\section*{Clearing of a metal pulse from vicinal InP(001): comments on the decay law}

\paragraph{The result under comment.}
A short metal pulse leaves free adatoms spread uniformly over a terrace $0<x<L$ between two straight, absorbing steps. There is no nucleation and no desorption, and $D$ is the diffusivity across the terrace. The fraction of the adatoms still free at time $t$ is
\begin{equation}
f(t)=\frac{8}{\pi^2}\sum_{m=1,3,5,\dots}\frac{e^{-m^2kt}}{m^2},\qquad k=\frac{\pi^2D}{L^2}.
\label{eq:f}
\end{equation}
The comments derive this law and then run it backwards, from a decaying signal to $k$, $D$ and the clearing time.

\paragraph{Beside ``terrace of width $L$''.}
Take equally spaced steps of height $h$ on a surface with miscut $\theta$. Each terrace then has
\begin{equation}
L=\frac{h}{\tan\theta}.
\label{eq:L}
\end{equation}
For a miscut of 0.1 degree and an assumed step height of 0.3 nm, $L$ is 172 nm. The steps are held fixed while the adatoms clear. A diffusivity found with this $L$ belongs to the model terrace, because it rests on the assumed $h$.

\paragraph{Beside ``diffusivity''.}
On an anisotropic surface the flux across the terrace is $-D_{xx}\partial_xn-D_{xy}\partial_yn$, with $y$ along the steps. The pulse is uniform and the steps are straight, so $\partial_yn=0$ at all times. The $D$ in the result is therefore the component $D_{xx}$.

\paragraph{Beside ``absorbing''.}
Let $n$ be the adatom density in excess of the density in equilibrium with a step. Attachment from either side is taken to be fast enough to hold $n=0$ at both edges. With no source after the pulse,
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2n}{\partial x^2},\qquad n(0,t)=n(L,t)=0,\qquad n(x,0)=n_0.
\end{equation}
The equilibrium density is constant and drops out of this linear problem. The fraction $f$ thus counts the excess adatoms.

\paragraph{Beside ``$8/\pi^2$''.}
The prefactor is a product of two projections. Expanding the uniform start in $\sin(m\pi x/L)$ gives the coefficient
\begin{equation}
\frac{2n_0}{L}\int_0^L\sin\frac{m\pi x}{L}\,dx=\frac{4n_0}{m\pi}\quad(m\ \text{odd}),
\end{equation}
and zero for even $m$. Averaging the same sine over the terrace gives a further $2/(m\pi)$. Their product, divided by $n_0$, is $8/(m^2\pi^2)$. Each sine decays at the rate $m^2k$, which yields (\ref{eq:f}). Since $\sum_{m\,\mathrm{odd}}m^{-2}=\pi^2/8$, the law starts at $f(0)=1$.

\paragraph{Beside ``at $t=0$''.}
The first term alone starts at $8/\pi^2$, below one. The difference is the total weight of the higher modes, which decay faster. Near one edge, before the other edge is felt, $n=n_0\,\mathrm{erf}\bigl(x/2\sqrt{Dt}\bigr)$. The loss at that edge is
\begin{equation}
n_0\int_0^\infty\mathrm{erfc}\frac{x}{2\sqrt{Dt}}\,dx=2n_0\sqrt{\frac{Dt}{\pi}}.
\end{equation}
Two edges give the leading behaviour for $t\to0$,
\begin{equation}
f(t)\simeq1-\frac{4}{L}\sqrt{\frac{Dt}{\pi}}.
\end{equation}
Its slope diverges at $t=0$, so an initial slope defines no rate constant. Here the rate is taken from later readings.

\paragraph{Beside ``later''.}
Factor out the first term and write $f=(8/\pi^2)e^{-kt}(1+\rho)$. For $m\ge3$ one has $m^2-1\ge8$, hence
\begin{equation}
\rho(t)=\sum_{m=3,5,\dots}\frac{e^{-(m^2-1)kt}}{m^2}\le\left(\frac{\pi^2}{8}-1\right)e^{-8kt}.
\label{eq:rho}
\end{equation}
A plot of $\ln f$ against $t$ approaches a line of slope $-k$ and intercept $\ln(8/\pi^2)$. The bound tells, once $k$ is known, whether a reading was late enough.

\paragraph{The inverse problem.}
A surface signal $S$ in arbitrary units, with its background subtracted, is taken to be proportional to the number of free excess adatoms: $S=S_0f$. The readings below are made for this exercise and rounded to whole units. Time runs from the middle of a pulse that lasts 0.01 s.

\begin{center}
\begin{tabular}{lcccccc}
reading & e & 1 & 2 & 3 & 4 & 5\\
$t$ (s) & 0.02 & 0.15 & 0.25 & 0.35 & 0.45 & 0.55\\
$S$ & 398 & 223 & 148 & 100 & 67 & 44
\end{tabular}
\end{center}

The errors of the readings are independent, with standard deviation $\sigma$ equal to 1 unit, rounding included. The miscut carries a standard error of 0.005 degree. Wanted are $k$, $S_0$, $D$ and the time at which a fraction $\varepsilon$ of 0.01 is still free. Reading e is kept out of the fit and serves as a test.

\paragraph{Beside ``fit a line to the logarithms''.}
Put $y_i=\ln S_i$ and $a=\ln(8S_0/\pi^2)$. The late readings then follow $y_i=a-kt_i$. An error $\sigma$ in $S_i$ becomes, to first order, $\sigma/S_i$ in $y_i$. The weights are therefore $w_i=S_i^2/\sigma^2$, treated as fixed numbers. Define
\begin{equation}
W=\sum_iw_i,\quad \bar t=\frac1W\sum_iw_it_i,\quad \bar y=\frac1W\sum_iw_iy_i,\quad Q=\sum_iw_i(t_i-\bar t)^2 .
\end{equation}
Setting the derivatives of $\sum_iw_i(y_i-a+kt_i)^2$ with respect to $a$ and $k$ to zero gives
\begin{equation}
k=-\frac1Q\sum_iw_i(t_i-\bar t)\,y_i,\qquad a=\bar y+k\bar t .
\label{eq:fit}
\end{equation}
Readings 1 to 5 yield a rate $k$ of 4.03 s$^{-1}$ and an intercept $a$ of 6.010. The weighted sum of squared residuals is 1.5, less than its expectation of 3 for five readings and two parameters.

\paragraph{Beside ``with its error''.}
The variance of $y_i$ is $1/w_i$. Since (\ref{eq:fit}) is linear in the $y_i$,
\begin{equation}
(\delta k)^2=\sum_i\frac{w_i^2(t_i-\bar t)^2}{Q^2}\,\frac1{w_i}=\frac1Q .
\end{equation}
The covariance of $\bar y$ and $k$ is $-\sum_iw_i(t_i-\bar t)/(WQ)$, which vanishes by the definition of $\bar t$. Hence
\begin{equation}
(\delta a)^2=\frac1W+\frac{\bar t^{\,2}}{Q}.
\end{equation}
The numbers are $\delta k$ of 0.034 s$^{-1}$ and $\delta a$ of 0.0082. From $S_0=(\pi^2/8)e^a$ follows $\delta S_0/S_0=\delta a$, so the initial signal is 503 $\pm$ 4.1 units. Reading $e^a$ itself as the initial signal would miss the factor $\pi^2/8$.

\paragraph{Beside ``late enough''.}
At reading 1 the bound (\ref{eq:rho}) is 0.0019, below the relative error $\sigma/S_1$ of 0.0045. The higher modes shift the fitted rate by
\begin{equation}
\Delta k=-\frac1Q\sum_iw_i(t_i-\bar t)\ln\bigl(1+\rho(t_i)\bigr).
\end{equation}
Evaluated with the fitted $k$, this is 0.0035 s$^{-1}$. It is positive, so the straight line overstates $k$, and it is smaller than one fifth of $\delta k$. It is left uncorrected here.

\paragraph{Beside ``background subtracted''.}
A common factor on all signals changes $a$ and leaves $k$ alone. A leftover background $b$ acts differently: it adds $b/S_i$ to $y_i$, and to first order
\begin{equation}
\Delta k_b=-\frac{b}{\sigma^2Q}\sum_iS_i(t_i-\bar t).
\end{equation}
For $b=1$ unit the rate falls by 0.035 s$^{-1}$. This error is common to all readings, so it is not part of $\delta k$, which assumes independent errors.

\paragraph{Beside ``the whole series''.}
Reading e tests the part of the law that the fit did not use. The prediction is $P=S_0f(t_e)$ with the full series. Let $g$ be the derivative of $\ln f$ with respect to $kt$, taken at $t_e$. Then
\begin{equation}
\delta\ln P=\delta a+t_eg\,\delta k=\delta\bar y+(\bar t+t_eg)\,\delta k ,
\end{equation}
and because $\bar y$ and $k$ are uncorrelated,
\begin{equation}
\left(\frac{\delta P}{P}\right)^2=\frac1W+\frac{(\bar t+t_eg)^2}{Q}.
\end{equation}
The prediction is 400 $\pm$ 2.9 units against a reading of 398. The difference is smaller than the combined standard error $\sqrt{(\delta P)^2+\sigma^2}$. The first term alone has $g=-1$ and predicts 376 $\pm$ 2.9 units. The reading exceeds that by more than five combined standard errors, so these data require the higher modes.

Can a single exponential describe all six readings? The signal $S$ is plotted against time for the full series and for its first term alone, both with the fitted $k$ of 4.03 s$^{-1}$ and $S_0$ of 503 units. The two curves run together through readings 1 to 5 but separate towards $t=0$, where reading e lies by the full series and above the single exponential.

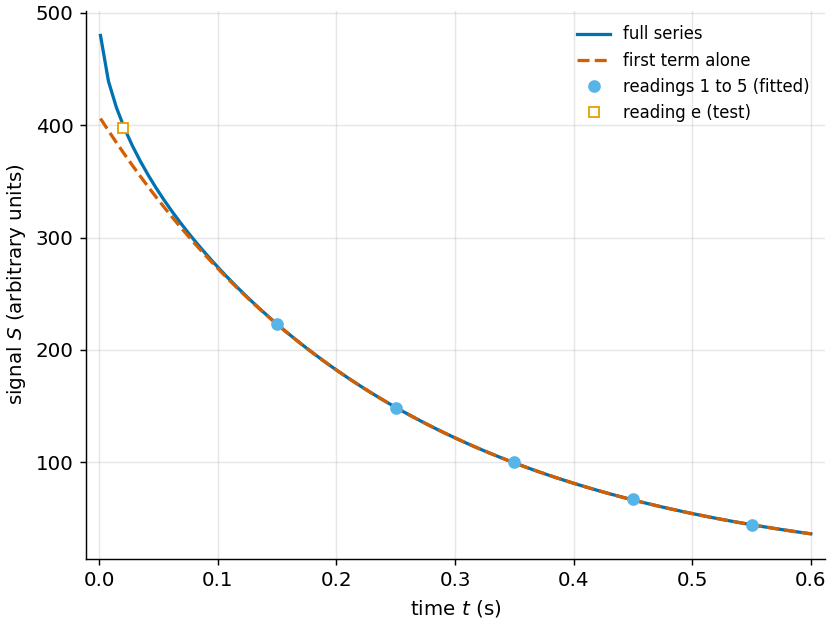

\paragraph{Beside ``short pulse''.}
Let the metal arrive at a constant rate during a time $t_p$ centred on $t=0$. For $t>t_p/2$, averaging each exponential over the arrival times gives
\begin{equation}
\frac1{t_p}\int_{-t_p/2}^{t_p/2}e^{-m^2k(t-t')}dt'=e^{-m^2kt}\,\frac{\sinh(m^2kt_p/2)}{m^2kt_p/2}.
\end{equation}
The decay rates are untouched, so the slope still gives $k$. The first amplitude grows by a relative 6.8 × 10⁻⁵, and $S_0$ must be lowered accordingly. With this factor in every mode, the prediction for reading e changes by less than $\sigma$.

The choice of time origin matters more. Counting from the start of the pulse adds $t_p/2$ to every $t_i$. The slope stays the same, but $a$ rises by $kt_p/2$, which is 0.020 and exceeds $\delta a$.

\paragraph{Beside ``hence $D$''.}
Equations (\ref{eq:f}) and (\ref{eq:L}) combine to
\begin{equation}
D=\frac{kL^2}{\pi^2}=\frac{k\,h^2}{\pi^2\tan^2\theta}.
\end{equation}
Differentiating $\ln D$ gives $\delta k/k$ for the rate and $-4\,\delta\theta/\sin2\theta$ for the miscut. The two errors are independent, so
\begin{equation}
\left(\frac{\delta D}{D}\right)^2=\left(\frac{\delta k}{k}\right)^2+\left(\frac{4\,\delta\theta}{\sin2\theta}\right)^2 ,
\end{equation}
with $\delta\theta$ in radians. The first relative error is 0.0084 and the second 0.10: the miscut, not the signal, limits $D$. The diffusivity of the model terrace is 1.21 × 10⁴ $\pm$ 1200 nm$^2$ s$^{-1}$ at the assumed step height. A relative change of $h$ would enter $D$ twice, to first order.

\paragraph{Beside ``clearing time''.}
The law has no time at which the terrace is empty, since every term of (\ref{eq:f}) stays positive. A clearing time needs a chosen remainder $\varepsilon$. With the first term,
\begin{equation}
t_\varepsilon=\frac1k\ln\frac{8}{\pi^2\varepsilon},\qquad \frac{\delta t_\varepsilon}{t_\varepsilon}=\frac{\delta k}{k}.
\end{equation}
For the chosen $\varepsilon$ this gives 1.09 $\pm$ 0.0091 s. Neither $h$ nor $\theta$ enters, because $k$ was measured on the same terrace. The clearing time therefore has a smaller relative error than $D$. The miscut error returns when the result is carried to another terrace width $L'$ at the same $D$, where the time becomes $t_\varepsilon(L'/L)^2$.